\section*{Start-up condition of the cross-coupled LC oscillator}

\subsection*{Statement}

Two matched transistors, each of transconductance $g_m$, are cross-coupled across a tank. The tank consists of a differential inductance $L$ with series resistance $R_s$, in parallel with a differential capacitance $C$. Define
\begin{equation}
\omega_0=\frac{1}{\sqrt{LC}},\qquad Q=\frac{\omega_0L}{R_s},\qquad R_p=Q\,\omega_0L,
\label{eq:defs}
\end{equation}
and let $Q>1$. The pair presents the differential resistance
\begin{equation}
R_{\mathrm{pair}}=-\frac{2}{g_m}
\label{eq:pair}
\end{equation}
to the tank. The balanced state of the circuit is unstable if and only if
\begin{equation}
g_mR_p>2 .
\label{eq:start}
\end{equation}
The growing disturbance is an oscillation if and only if, in addition, $g_mR_p<4Q-2$. With the start-up factor $g=g_mR_p/2$, its amplitude then grows as $e^{\sigma t}$ and its angular frequency is $\omega$, where
\begin{equation}
\sigma=\frac{\omega_0(g-1)}{2Q},\qquad
\omega=\omega_0\sqrt{1-\frac{(g+1)^2}{4Q^2}} .
\label{eq:growth}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The drain of transistor 1 is node 1 and is tied to the gate of transistor 2. The drain of transistor 2 is node 2 and is tied to the gate of transistor 1. The sources are joined and feed an ideal constant-current tail.
\item The gates draw no direct current. The drain current depends on the gate-source voltage alone, and both transistors have the same $g_m>0$ at the balanced operating point. Any charge storage of the transistors is represented within $C$, which is connected between nodes 1 and 2.
\item The spiral is symmetric and is connected between nodes 1 and 2, with its centre tap at the supply. $L$ and $R_s$ are measured from end to end, so $L$ contains the mutual inductance of the two halves. $L$, $R_s$ and $C$ are constants.
\item All voltages and currents below are small deviations from the balanced operating point, so the equations are linear. Drain currents $i_1,i_2$ are positive into the drains, and $v=v_1-v_2$ is the differential voltage.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: resistance of the pair.}
Let $v_s$ be the signal voltage of the common source node. The gate of transistor 1 is at $v_2$ and that of transistor 2 is at $v_1$, hence
\begin{equation}
i_1=g_m(v_2-v_s),\qquad i_2=g_m(v_1-v_s).
\label{eq:currents}
\end{equation}
The tail current is constant, so its signal part vanishes and $i_1+i_2=0$. Adding the two equations gives $v_s=(v_1+v_2)/2$. Inserting this in the first one gives
\begin{equation}
i_1=g_m\,\frac{v_2-v_1}{2}=-\frac{g_m}{2}\,v,\qquad i_2=-i_1 .
\label{eq:negres}
\end{equation}
The current $i_1$ enters the pair at node 1 and leaves it at node 2. The ratio $v/i_1$ is therefore the differential resistance, which proves \eqref{eq:pair}. No relation between $v_1$ and $v_2$ was assumed.

\paragraph{Step 2: equations of the tank.}
By Kirchhoff's current law, the current flowing from node 1 into the spiral is
\begin{equation}
i_L=-i_1-C\frac{dv}{dt},
\end{equation}
and the current flowing from node 2 into the spiral is $-i_2+C\,dv/dt$. Their sum is $-(i_1+i_2)=0$. The centre tap thus carries no signal current, and $i_L$ flows through the whole spiral from end to end. With \eqref{eq:negres} the circuit obeys
\begin{equation}
C\frac{dv}{dt}=\frac{g_m}{2}v-i_L,\qquad
L\frac{di_L}{dt}=v-R_si_L .
\label{eq:state}
\end{equation}

\paragraph{Step 3: scaled form.}
Put $\tau=\omega_0t$ and $u=\omega_0L\,i_L$. Divide the first equation of \eqref{eq:state} by $\omega_0C$ and use $1/(\omega_0C)=\omega_0L$. The coefficient of $v$ becomes $g_m\omega_0L/2=g/Q$, because $g=g_mQ\omega_0L/2$. In the second equation, $L\,di_L/dt=du/d\tau$ and $R_si_L=u/Q$. Therefore
\begin{equation}
\frac{d}{d\tau}\begin{pmatrix}v\\u\end{pmatrix}
=\begin{pmatrix}g/Q&-1\\1&-1/Q\end{pmatrix}
\begin{pmatrix}v\\u\end{pmatrix}.
\label{eq:scaled}
\end{equation}

\paragraph{Step 4: characteristic equation.}
Solutions proportional to $e^{x\tau}$ require $x$ to be an eigenvalue of this matrix. Its trace is $(g-1)/Q$ and its determinant is $1-g/Q^2$, so
\begin{equation}
x^2-\frac{g-1}{Q}\,x+1-\frac{g}{Q^2}=0 .
\label{eq:char}
\end{equation}
One quarter of the discriminant is
\begin{equation}
\frac{(g-1)^2}{4Q^2}-1+\frac{g}{Q^2}
=\frac{(g-1)^2+4g}{4Q^2}-1=\frac{(g+1)^2}{4Q^2}-1,
\end{equation}
and the roots are
\begin{equation}
x_\pm=\frac{g-1}{2Q}\pm j\sqrt{1-\frac{(g+1)^2}{4Q^2}},\qquad j^2=-1 .
\label{eq:roots}
\end{equation}

\paragraph{Step 5: the cases.}
Since $Q>1$, we have $1<2Q-1$ and $1<Q^2$. This leaves four cases.
\begin{itemize}
\item $0<g<1$: the sum of the roots is negative and their product $1-g/Q^2$ is positive. For a quadratic with real coefficients this means that both real parts are negative. Every disturbance decays.
\item $g=1$: the roots are $\pm j\sqrt{1-1/Q^2}$. A disturbance neither grows nor decays.
\item $1<g<2Q-1$: then $(g+1)^2<4Q^2$, so the roots are a complex pair with positive real part. The voltage has the form $v=Ae^{\sigma t}\cos(\omega t+\varphi)$, with $\sigma$ and $\omega$ obtained by multiplying the real and imaginary parts of \eqref{eq:roots} by $\omega_0$. This is \eqref{eq:growth}. If $A$ were zero, $v$ would vanish at all times, and by the first row of \eqref{eq:scaled} so would $u$. Every nonzero disturbance therefore grows.
\item $g\ge 2Q-1$: the roots are real and their sum is positive, so at least one of them is positive. The balanced state is unstable, but the linear circuit leaves it without oscillating.
\end{itemize}
Growth thus occurs if and only if $g>1$, which is \eqref{eq:start}. It is oscillatory if and only if also $g<2Q-1$, which is $g_mR_p<4Q-2$. \hfill$\square$

\subsection*{Meaning of $R_p$}

The loss was introduced as a series resistance, yet the threshold contains the parallel quantity $R_p$. The link is the admittance of the tank at the threshold frequency $\omega_t=\omega_0\sqrt{1-1/Q^2}$, found in the case $g=1$. Since $R_s=\omega_0L/Q$,
\begin{equation}
R_s^2+\omega_t^2L^2=\frac{\omega_0^2L^2}{Q^2}+\omega_0^2L^2\left(1-\frac{1}{Q^2}\right)=\omega_0^2L^2 .
\end{equation}
The admittance of spiral and capacitor together is then
\begin{equation}
Y(\omega_t)=\frac{R_s-j\omega_tL}{\omega_0^2L^2}+j\omega_tC
=\frac{R_s}{\omega_0^2L^2}=\frac{1}{Q\,\omega_0L}=\frac{1}{R_p},
\label{eq:Y}
\end{equation}
where the imaginary terms cancel because $1/(\omega_0^2L)=C$. At $\omega_t$ the tank is a pure resistance $R_p$. The threshold $g_m/2=1/R_p$ states that the negative conductance of the pair cancels the conductance of the tank. For a sinusoid of amplitude $V$, the pair then delivers the mean power $g_mV^2/4$, equal to the power $V^2/(2R_p)$ absorbed by the tank.

Written for the transistor, the threshold is
\begin{equation}
g_{m,\min}=\frac{2}{R_p}=\frac{2}{Q\,\omega_0L}.
\label{eq:gmin}
\end{equation}
At fixed $\omega_0$, the required transconductance is inversely proportional to the product $QL$.

\subsection*{Numerical illustration}

A CMOS oscillator has a differential spiral of $L=1$~nH and $Q=12$, and its tank is tuned to $\omega_0/2\pi=5$~GHz. Each transistor has an assumed transconductance of 10~mS. From \eqref{eq:defs},
\begin{align*}
C&=\frac{1}{\omega_0^2L}=1.01~\mathrm{pF},\\
R_s&=\frac{\omega_0L}{Q}=2.62~\Omega,\\
R_p&=Q\,\omega_0L=377~\Omega .
\end{align*}
Equation \eqref{eq:gmin} gives the threshold $g_{m,\min}=5.31$~mS per transistor, and the upper limit for oscillatory growth is $(4Q-2)/R_p=122$~mS. The assumed transconductance lies between the two, so the model oscillator starts. Its start-up factor is $g=1.88$, and the pair presents $-2/g_m=-200~\Omega$ to the tank. By \eqref{eq:growth}, the amplitude grows by a factor $e$ in $1/\sigma=0.863$~ns and by a factor of ten in 1.99~ns, at a frequency $\omega/2\pi=4.964$~GHz.

Step 5 separates decay, oscillatory growth and growth without oscillation, and the plot shows the two boundaries in $g_m$ as functions of $Q$, with $L=1$~nH and $\omega_0/2\pi=5$~GHz held fixed. Disturbances decay below the lower curve, grow as oscillations between the curves, and grow without oscillating above the upper one. The boundaries meet at $Q=1$ and move apart as $Q$ increases; the example oscillator lies between them.

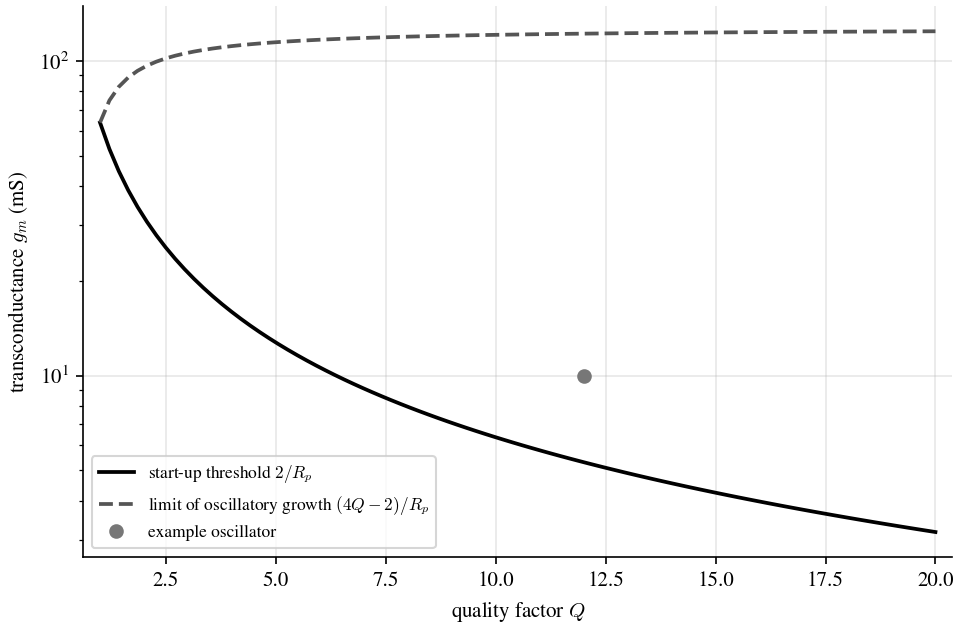

